# Orientation dependence of the dispersion attraction of an axial molecule to a surface

**Problem.** A molecule with an axis of rotational symmetry and no permanent dipole, such as molecular chlorine, is held at height $d$ above a flat solid, with its axis at angle $\theta$ to the surface normal. Its polarisability is $\alpha_\parallel$ along the axis and $\alpha_\perp$ across it. Define

$$\alpha_m=\frac{\alpha_\parallel+2\alpha_\perp}{3},\qquad \Delta\alpha=\alpha_\parallel-\alpha_\perp,\qquad \kappa=\frac{\Delta\alpha}{\alpha_m}.$$

Show that, if $\kappa$ has the same value at all imaginary frequencies, the dispersion energy is $U=-C_3(\theta)/d^3$ with

$$C_3(\theta)=C_3\left[1+\frac{\Delta\alpha}{6\alpha_m}P_2(\cos\theta)\right],\qquad P_2(u)=\frac{3u^2-1}{2}.$$

Evaluate the result for a model of molecular chlorine physisorbed on gold.

## Premises and conventions

1. The nuclei are clamped, so $d$ and $\theta$ are parameters. The molecule is a point dipole in its non-degenerate electronic ground state.
2. The solid fills $z<0$, and vacuum fills $z>0$. The solid has a local, isotropic dielectric function $\varepsilon(\omega)$, and its field is electrostatic at each frequency (no retardation).
3. The solid responds linearly and is represented by harmonic modes $k$ of frequency $\omega_k$. A continuum of modes represents dissipation, and sums over $k$ then become integrals.
4. Molecule and solid are invariant under time reversal, and the molecule has an even number of electrons. The transition dipoles and the mode fields at the molecule can then be chosen real.
5. The temperature is zero, and the energy is taken to second order in the coupling.

SI units are used. The height $d$ is measured from the dielectric boundary. The polarisability volume is $a=\alpha/(4\pi\varepsilon_0)$, with the same subscripts as $\alpha$.

## (a) Energy in terms of two response functions

The field operator of the solid at the molecule is

$$\hat E_i=\sum_k g_{k,i}\,(b_k+b_k^\dagger),$$

and the coupling is $-\hat{\boldsymbol\mu}\cdot\hat{\mathbf E}$. Let $\hbar\omega_n$ be the excitation energy of molecular state $n$, and let $\boldsymbol\mu_n=\langle n|\hat{\boldsymbol\mu}|0\rangle$.

The first-order energy vanishes because $\langle\hat{\mathbf E}\rangle=0$ in the ground state of the modes. In second order, the coupling creates one quantum in mode $k$ and takes the molecule to state $n$. The term $n=0$ is absent because the permanent dipole is zero. Hence

$$U=-\sum_{n\neq0,\,k}\frac{(\boldsymbol\mu_n\cdot\mathbf g_k)^2}{\hbar(\omega_n+\omega_k)}.\tag{1}$$

The sum of frequencies in the denominator is separated with the integral

$$\int_0^\infty\frac{\eta\zeta\,d\xi}{(\eta^2+\xi^2)(\zeta^2+\xi^2)}=\frac{\pi}{2(\eta+\zeta)},\qquad \eta,\zeta>0.\tag{2}$$

To prove it for $\eta\ne\zeta$, split the integrand into partial fractions:

$$\frac{\eta\zeta}{\zeta^2-\eta^2}\left[\frac1{\eta^2+\xi^2}-\frac1{\zeta^2+\xi^2}\right].$$

Since $\eta\int_0^\infty d\xi/(\eta^2+\xi^2)=\pi/2$, and likewise for $\zeta$, the integral is

$$\frac{\eta\zeta}{\zeta^2-\eta^2}\,\frac{\pi}{2}\,\frac{\zeta-\eta}{\eta\zeta}=\frac{\pi}{2(\eta+\zeta)}.$$

The case $\eta=\zeta$ follows by continuity.

The two factors under the integral are now identified as response functions. If a classical dipole $\mathbf p(t)$ drives the modes, the mean amplitude $\beta_k=\langle b_k\rangle$ obeys

$$i\hbar\dot\beta_k=\hbar\omega_k\beta_k-\mathbf g_k\cdot\mathbf p(t).$$

For $Q_k=\beta_k+\beta_k^*$ this gives

$$\ddot Q_k+\omega_k^2Q_k=\frac{2\omega_k}{\hbar}\,\mathbf g_k\cdot\mathbf p(t).$$

At frequency $\omega$ the solid therefore returns the field $E_i=\sum_jG_{ij}p_j$, where

$$G_{ij}(\omega)=\frac{2}{\hbar}\sum_k\frac{\omega_k\,g_{k,i}g_{k,j}}{\omega_k^2-\omega^2}.$$

If a classical field $\mathbf F(t)$ drives the molecule, the first-order amplitude $c_n$ of state $n$, with the ground-state phase removed, obeys the same equation with $\omega_k\to\omega_n$ and $\mathbf g_k\cdot\mathbf p\to\boldsymbol\mu_n\cdot\mathbf F$. The induced dipole is $\sum_n\boldsymbol\mu_n(c_n+c_n^*)$, so

$$\alpha_{ij}(\omega)=\frac{2}{\hbar}\sum_{n\ne0}\frac{\omega_n\,\mu_{n,i}\mu_{n,j}}{\omega_n^2-\omega^2}.$$

Both functions are continued to $\omega=i\xi$, where the denominators become $\omega_n^2+\xi^2$ and $\omega_k^2+\xi^2$. Equation (2) then gives

$$\int_0^\infty\sum_{ij}\alpha_{ij}(i\xi)G_{ij}(i\xi)\,d\xi=\frac{4}{\hbar^2}\,\frac{\pi}{2}\sum_{n\ne0,\,k}\frac{(\boldsymbol\mu_n\cdot\mathbf g_k)^2}{\omega_n+\omega_k}.$$

By equation (1) the right-hand side is $-2\pi U/\hbar$, and so

$$U=-\frac{\hbar}{2\pi}\int_0^\infty\sum_{ij}\alpha_{ij}(i\xi)\,G_{ij}(i\xi)\,d\xi.\tag{3}$$

## (b) Field returned by the solid

Place a charge $q$ at height $d$ on the $z$ axis. For $z>0$, try the potential of $q$ plus that of an image charge $q'$ at $z=-d$. For $z<0$, try the potential of a charge $q''$ at $z=+d$. At the boundary all distances are equal, and two conditions apply:

- Continuity of the potential gives $q+q'=q''$.
- Continuity of the normal displacement gives $q-q'=\varepsilon q''$.

Eliminating $q''$ yields

$$q'=-\Lambda q,\qquad \Lambda=\frac{\varepsilon-1}{\varepsilon+1}.$$

A dipole is a pair of opposite charges. Reflection reverses the $z$ component of their separation, and the image charges carry the factor $-\Lambda$. The image dipole is therefore

$$\mathbf p'=\Lambda\,(-p_x,\,-p_y,\,p_z)$$

at $z=-d$, below the molecule by twice the height $d$. With $\hat{\mathbf z}$ along the line joining them, its field at the molecule is

$$\mathbf E=\frac{3\hat{\mathbf z}(\hat{\mathbf z}\cdot\mathbf p')-\mathbf p'}{4\pi\varepsilon_0(2d)^3}
=\frac{\Lambda}{4\pi\varepsilon_0(2d)^3}\,(p_x,\,p_y,\,2p_z).$$

Thus $G$ is diagonal:

$$G(i\xi)=\frac{\Lambda(i\xi)}{4\pi\varepsilon_0(2d)^3}\,\mathrm{diag}(1,\,1,\,2).\tag{4}$$

The component along the normal is twice each component in the plane. This difference is the source of the orientation dependence.

Inserting (4) into (3) gives $U=-C_3(\theta)/d^3$ with

$$C_3(\theta)=\frac{\hbar}{16\pi}\int_0^\infty\left(a_{xx}+a_{yy}+2a_{zz}\right)\Lambda(i\xi)\,d\xi.\tag{5}$$

## (c) Polarisability of the tilted molecule

Let $\mathbf n$ be the unit vector along the molecular axis, so that $n_z=\cos\theta$. A field along $\mathbf n$ meets $a_\parallel$, and a field across $\mathbf n$ meets $a_\perp$. Hence

$$a_{ij}=a_\perp\delta_{ij}+\Delta a\,n_in_j,\qquad \Delta a=a_\parallel-a_\perp.$$

The trace does not depend on orientation:

$$a_{xx}+a_{yy}+a_{zz}=3a_\perp+\Delta a=3a_m.$$

For the normal component, use $\cos^2\theta=\tfrac{1}{3}+\tfrac{2}{3}P_2(\cos\theta)$:

$$a_{zz}=a_\perp+\Delta a\cos^2\theta=a_m+\tfrac{2}{3}\,\Delta a\,P_2(\cos\theta).$$

The combination in (5) is the trace plus one more $a_{zz}$:

$$a_{xx}+a_{yy}+2a_{zz}=4a_m+\tfrac{2}{3}\,\Delta a\,P_2(\cos\theta).\tag{6}$$

The azimuth of the axis has dropped out, as the isotropy of the surface plane requires.

## (d) The orientation factor

Substitution of (6) into (5) gives, before any assumption about the frequency dependence of the anisotropy,

$$C_3(\theta)=C_3+\frac{\hbar}{24\pi}\,P_2(\cos\theta)\int_0^\infty\Delta a(i\xi)\,\Lambda(i\xi)\,d\xi,\tag{7}$$

$$C_3=\frac{\hbar}{4\pi}\int_0^\infty a_m(i\xi)\,\Lambda(i\xi)\,d\xi.\tag{8}$$

Now let $\Delta a(i\xi)=\kappa\,a_m(i\xi)$ with constant $\kappa$. The integral in (7) becomes $\kappa$ times the integral in (8), which equals $4\pi C_3/\hbar$. The second term of (7) is then

$$\frac{\hbar}{24\pi}\,\kappa\,\frac{4\pi C_3}{\hbar}\,P_2(\cos\theta)=\frac{\kappa}{6}\,C_3\,P_2(\cos\theta).$$

The factor $4\pi\varepsilon_0$ cancels in $\kappa=\Delta a/a_m=\Delta\alpha/\alpha_m$, and therefore

$$\boxed{C_3(\theta)=C_3\left[1+\frac{\Delta\alpha}{6\alpha_m}P_2(\cos\theta)\right]}\tag{9}$$

## (e) Checks and consequences

**Average over orientations.** With $u=\cos\theta$ uniformly distributed over $-1\le u\le1$, the mean of $P_2(u)$ is zero. The coefficient $C_3$ is thus the average over all orientations. It is also the value where $P_2(\cos\theta)=0$, that is, at $\theta=$ 54.7°.

**Upright and flat.** Since $P_2(1)=1$ and $P_2(0)=-\tfrac{1}{2}$,

$$C_3(0)=C_3\left(1+\frac\kappa6\right),\qquad C_3(\pi/2)=C_3\left(1-\frac{\kappa}{12}\right).$$

The energy difference is

$$U(\pi/2)-U(0)=\frac{\kappa\,C_3}{4d^3}.\tag{10}$$

For $C_3>0$, a molecule with $\alpha_\parallel>\alpha_\perp$ has its lowest dispersion energy when upright, and one with $\alpha_\parallel<\alpha_\perp$ when flat.

**Bounds.** The sum for $\alpha_{ij}(i\xi)$ shows that $\alpha_\parallel$ and $\alpha_\perp$ cannot be negative at imaginary frequency. From (5), the ratio of the two coefficients is

$$\frac{C_3(0)}{C_3(\pi/2)}=\frac{2(\alpha_\parallel+\alpha_\perp)}{\alpha_\parallel+3\alpha_\perp}.$$

It rises from two thirds at $\alpha_\parallel=0$ to two at $\alpha_\perp=0$. A molecule polarisable along its axis alone is thus attracted twice as strongly upright as flat.

## (f) Numerical illustration: a model of molecular chlorine on gold

The two ends of the chlorine molecule are the same element, so inversion symmetry removes the permanent electronic dipole. All parameters below are assumed, and the results belong to this model pair of molecule and metal.

| Assumed parameter | Value |
|---|---|
| static $a_\parallel$ | 6.5 Å$^3$ |
| static $a_\perp$ | 3.5 Å$^3$ |
| molecular oscillator energy $\hbar\omega_0$ | 13 eV |
| plasmon energy of the metal $\hbar\omega_p$ | 9 eV |
| height $d$ | 3.5 Å |

Both polarisability components have the same frequency dependence, so $\kappa$ is constant as required:

$$a_{\parallel,\perp}(i\xi)=a_{\parallel,\perp}(0)\,\frac{\omega_0^2}{\omega_0^2+\xi^2}.$$

The metal is an undamped free-electron gas with $\varepsilon(i\xi)=1+\omega_p^2/\xi^2$. This gives

$$\Lambda(i\xi)=\frac{\omega_p^2}{2\xi^2+\omega_p^2}=\frac{\omega_s^2}{\omega_s^2+\xi^2},\qquad \omega_s^2=\frac{\omega_p^2}{2}.$$

Equation (8), evaluated with (2), becomes

$$C_3=\frac{\hbar\,a_m(0)}{4\pi}\,\omega_0\omega_s\,\frac{\pi}{2(\omega_0+\omega_s)}=\frac{a_m(0)}{8}\,\frac{\hbar\omega_0\,\omega_s}{\omega_0+\omega_s}.$$

The intermediate values are:

- mean polarisability volume $a_m(0)=$ 4.50 Å$^3$
- anisotropy ratio $\kappa=$ 0.667
- surface energy $\hbar\omega_s=$ 6.36 eV
- orientation average $C_3=$ 2.40 eV Å$^3$

Equation (9) then gives:

| $\theta$ / degrees | $P_2(\cos\theta)$ | $C_3(\theta)$ / eV Å$^3$ | $U$ / meV |
|---|---|---|---|
| 0 (upright) | 1 | 2.67 | −62.3 |
| 45 | 0.250 | 2.47 | −57.6 |
| 90 (flat) | −0.500 | 2.27 | −52.9 |

By equation (10), the dispersion energy of the upright model molecule lies 9.34 meV below that of the flat one at the same height. The ratio of the two attractions is 1.18.

All three curves cross at $\theta=$ 54.7°, where $C_3(\theta)$ equals its orientation average $C_3$. They show the ratio $C_3(\theta)/C_3$ from equation (9) for the model molecule, with $\kappa=$ 0.667, and for the limits $\alpha_\perp=0$ ($\kappa=3$) and $\alpha_\parallel=0$ ($\kappa=-3/2$). The attraction weakens from upright to flat for the model molecule, much less than in the limit $\alpha_\perp=0$, and it strengthens for $\alpha_\parallel=0$.

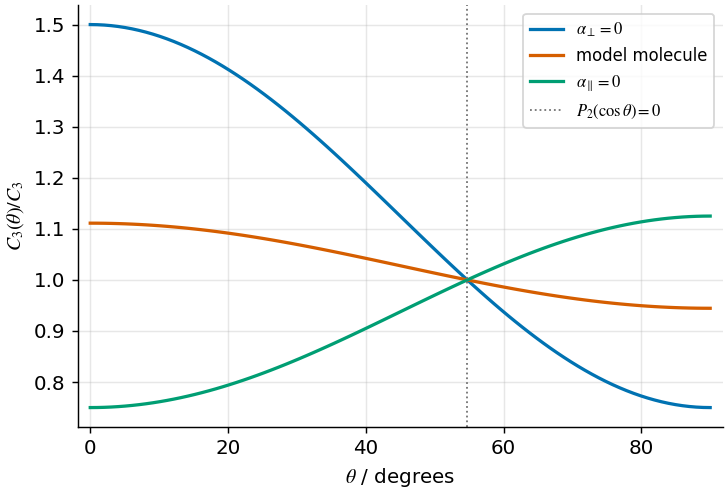

